Image log-slope at the reduced duty cycle of pitch division

1. Model and dimensionless groups

I take a one-dimensional image of pitch p and contrast C, normalised to unit mean,

I(x) = 1 + C cos(2πx/p), 0 < C ≤ 1,

and a resist whose edges lie where the dose E times I equals a fixed threshold. Positive tone opens above the threshold, so its trench is a bright feature centred on x = 0. Negative tone opens below it, so its trench is a dark feature centred on x = p/2. Upper signs and the subscript b mean bright; lower signs and d mean dark.

The image log-slope is S = |d ln I/dx| at the edge, and the normalised log-slope (NILS) of a trench of width w is N = wS. The intensity scale cancels in the logarithm, so N and pS depend on two groups, C and θ = πw/p, with 0 < θ < π. At a distance w/2 from the centre, I = 1 ± C cos θ and |dI/dx| = (2πC/p) sin θ. Hence

S = (2π/p) C sin θ/(1 ± C cos θ),
N = 2θC sin θ/(1 ± C cos θ). (1)

Holding E·I fixed at the edges, each of which moves by dw/2, gives the dose sensitivity

dw/d ln E = ±2/S, d ln w/d ln E = ±2/N. (2)

At equal C and w the two tones have the same gradient and differ in edge intensity, so

R = N_d/N_b = (1 + C cos θ)/(1 − C cos θ), (3)

which exceeds 1 for w < p/2. The dose that prints a given width is the threshold divided by the edge intensity. At equal threshold the dark trench therefore needs R times the dose of the bright one.

2. The penalty for interleaving

Interleaving m exposures into equal trenches and walls, with no etch bias, requires w = p/(2m). A single exposure has θ = π/2 and N = πC in either tone. Litho-etch-litho-etch has m = 2 and θ = π/4, so

N = (π/2) C/(√2 ± C), R = (√2 + C)/(√2 − C).

I define the penalty factor P as this N divided by πC:

P = (1/2) × (1/√2) × 1/(1 ± C/√2) = 1/[2(√2 ± C)]. (4)

The three factors come from the halved width, the smaller gradient and the changed edge intensity. As C rises from 0 to 1, P_b falls from 0.354 to 0.207, while P_d rises from 0.354 to 1.21. The dark trench recovers the single-exposure NILS at C = √2 − 1/2 = 0.914. It has twice the bright NILS at C = √2/3 = 0.471.

3. Low and high contrast

Expanding the denominator of (1) for small C gives

N = 2θC sin θ [1 ∓ C cos θ + O(C²)],
R = 1 + 2C cos θ + O(C²).

The tones agree at leading order, so the dark advantage vanishes with the contrast.

For high contrast I put ε = 1 − C and use ∂ ln N/∂C = 1/[C(1 ± C cos θ)]. At fixed θ,

N_b = 2θ tan(θ/2) [1 − ε/(1 + cos θ) + O(ε²)],
N_d = 2θ cot(θ/2) [1 − ε/(1 − cos θ) + O(ε²)]. (5)

At quarter pitch R reaches 3 + 2√2 = 5.83 for C = 1. The coefficients of −ε in (5) are then 0.586 for bright and 3.41 for dark, so a small loss of contrast takes the larger fraction from the dark NILS.

4. Narrow and wide trenches

For θ → 0 at fixed C < 1, the series of the sine and cosine give

N = [2Cθ²/(1 ± C)] [1 − (1 ∓ 2C)θ²/(6(1 ± C)) + O(θ⁴)]. (6)

With θ = π/(2m), both tones fall as N ≈ π²C/[2m²(1 ± C)] at large m, and R tends to (1 + C)/(1 − C).

Setting C = 1 first gives a different dark limit, N_d = 4 − θ²/3 + O(θ⁴). To connect the two, I split the dark edge intensity into a floor and a rise:

1 − C cos θ = (1 − C) + C(1 − cos θ).

The parts are equal at the crossover angle θ_c, where cos θ_c = 2 − 1/C. This has a solution for C ≥ 1/3 and defines a width w_c = pθ_c/π. For small ε, θ_c ≈ √(2ε). Eliminating C from (1), and letting both angles go to zero at fixed u = θ/θ_c, gives

N_d = 2θ sin θ/(2 − cos θ_c − cos θ) → 4u²/(1 + u²). (7)

For u ≪ 1 the floor dominates and N_d ≈ 4u²(1 − u²). For u ≫ 1 the NILS approaches a plateau, N_d ≈ 4(1 − 1/u²).

At the wide end I put φ = π − θ. For φ → 0 at fixed C < 1,

N = [2πCφ/(1 ∓ C)] [1 − φ/π + O(φ²)].

The signs are exchanged because the edges of a wide bright trench are those of a narrow dark wall.

5. Width control in absolute units

By (2), the width error in nanometres is set by S. Its derivative with respect to θ is proportional to cos θ ± C, so S peaks at cos θ = ∓C, with the same height in both tones:

S_max = (2π/p) C/√(1 − C²). (8)

The bright optimum lies above half pitch and the dark optimum below it. The dark optimum falls on quarter pitch at C = 1/√2.

As an alternative I can print at w = p/2, where S = 2πC/p, and narrow the trench to p/4 by a bias that is independent of dose. Direct printing at p/4 has S = (2πC/p)/(√2 ± C). The bias therefore divides the bright dose sensitivity by √2 + C. It lowers the dark sensitivity for C < √2 − 1 = 0.414 and raises it above that contrast.

6. Trenches of 20 nm at 80 nm exposure pitch

Two such exposures interleave to a pitch of 40 nm. For a model ArF immersion system I assume a wavelength λ = 193 nm, a numerical aperture NA = 1.35 and a resist index n = 1.7, with no aberration, absorption or reflection. The numbers below belong to this model.

I assume a thin mask that is clear over half its period and opaque elsewhere. Its zeroth and first Fourier amplitudes are 1/2 and 1/π. A tilted plane wave places these orders at spatial frequencies ±1/(2p), and the next positions are ±3/(2p). The pupil passes frequencies up to NA/λ, so the image has two beams for λ/(2NA) < p < 3λ/(2NA), that is, from 71.5 to 214 nm.

With the electric field along the trenches (TE), the two fields are parallel and

C_TE = 2(1/2)(1/π)/(1/4 + 1/π²) = 4π/(π² + 4).

In the resist the beams travel at ±β to the normal, with sin β = λ/(2np). For the orthogonal polarisation (TM) the interference term is multiplied by the scalar product of the unit field vectors, cos 2β. This vanishes at p = λ/(√2 n) = 80.3 nm, close to the chosen pitch. I model unpolarised light as equal TE and TM intensities in the resist, which gives

C = C_TE (1 + cos 2β)/2 = C_TE [1 − (λ/(2np))²].

A bright trench closes when the image maximum drops to threshold, at (1 + C cos θ)/(1 + C) times its nominal dose. A dark trench closes when the minimum rises to threshold, at (1 − C cos θ)/(1 − C) times its nominal dose. The table gives these ratios, and the magnitude of the width shift from (2) for a dose error of 1 %. Entries are for w = p/4 unless marked.

Quantity | TE | Unpolarised
Contrast C | 0.906 | 0.450
N at half pitch | 2.85 | 1.41
N_b | 0.613 | 0.379
N_d | 2.80 | 0.733
P_b | 0.215 | 0.268
P_d | 0.984 | 0.518
R | 4.57 | 1.93
Bright width shift (nm) | 0.652 | 1.06
Dark width shift (nm) | 0.143 | 0.546
Bright closing dose ratio | 0.861 | 0.909
Dark closing dose ratio | 3.82 | 1.24
Crossover width w_c (nm) | 11.7 | 45.7
Dark width of largest S (nm) | 11.1 | 28.1

Under TE light the trench is wider than w_c, and the contrast lies just below √2 − 1/2. The dark trench keeps 98.4 % of the half-pitch NILS and the bright one keeps 21.5 %, a more than fourfold advantage. Under unpolarised light the trench is narrower than w_c, so the floor supplies more than half of the dark edge intensity, and the advantage is less than twofold.

The NILS from (1) is plotted against contrast for both tones at w = p/4, together with the half-pitch value πC; vertical lines mark the unpolarised and TE contrasts, 0.450 and 0.906. The two tones agree at low contrast and separate as C rises. The bright curve stays far below the half-pitch line, while the dark curve bends upward and crosses it at C = 0.914, just above the TE contrast.

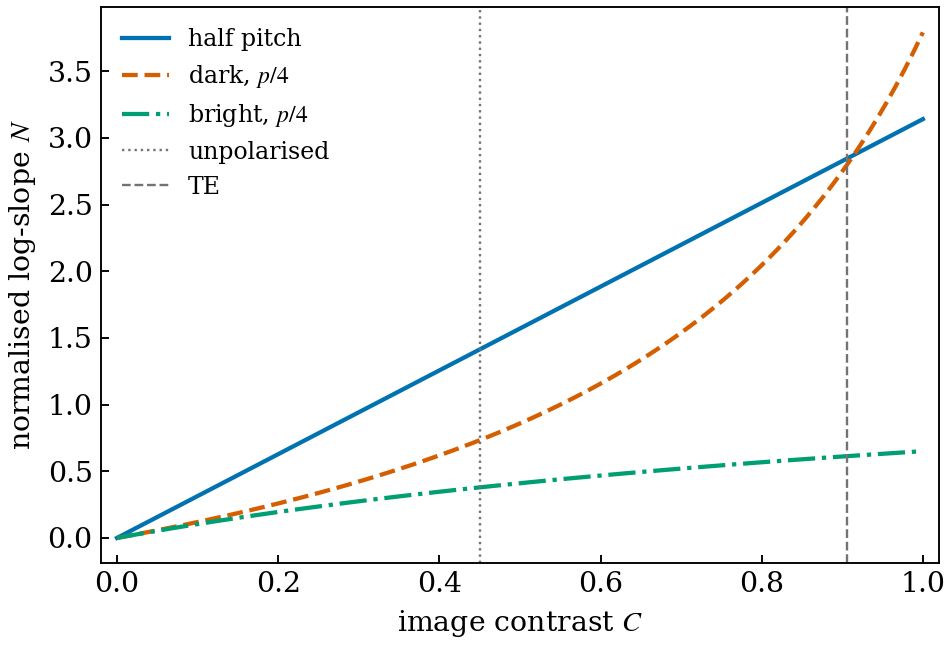

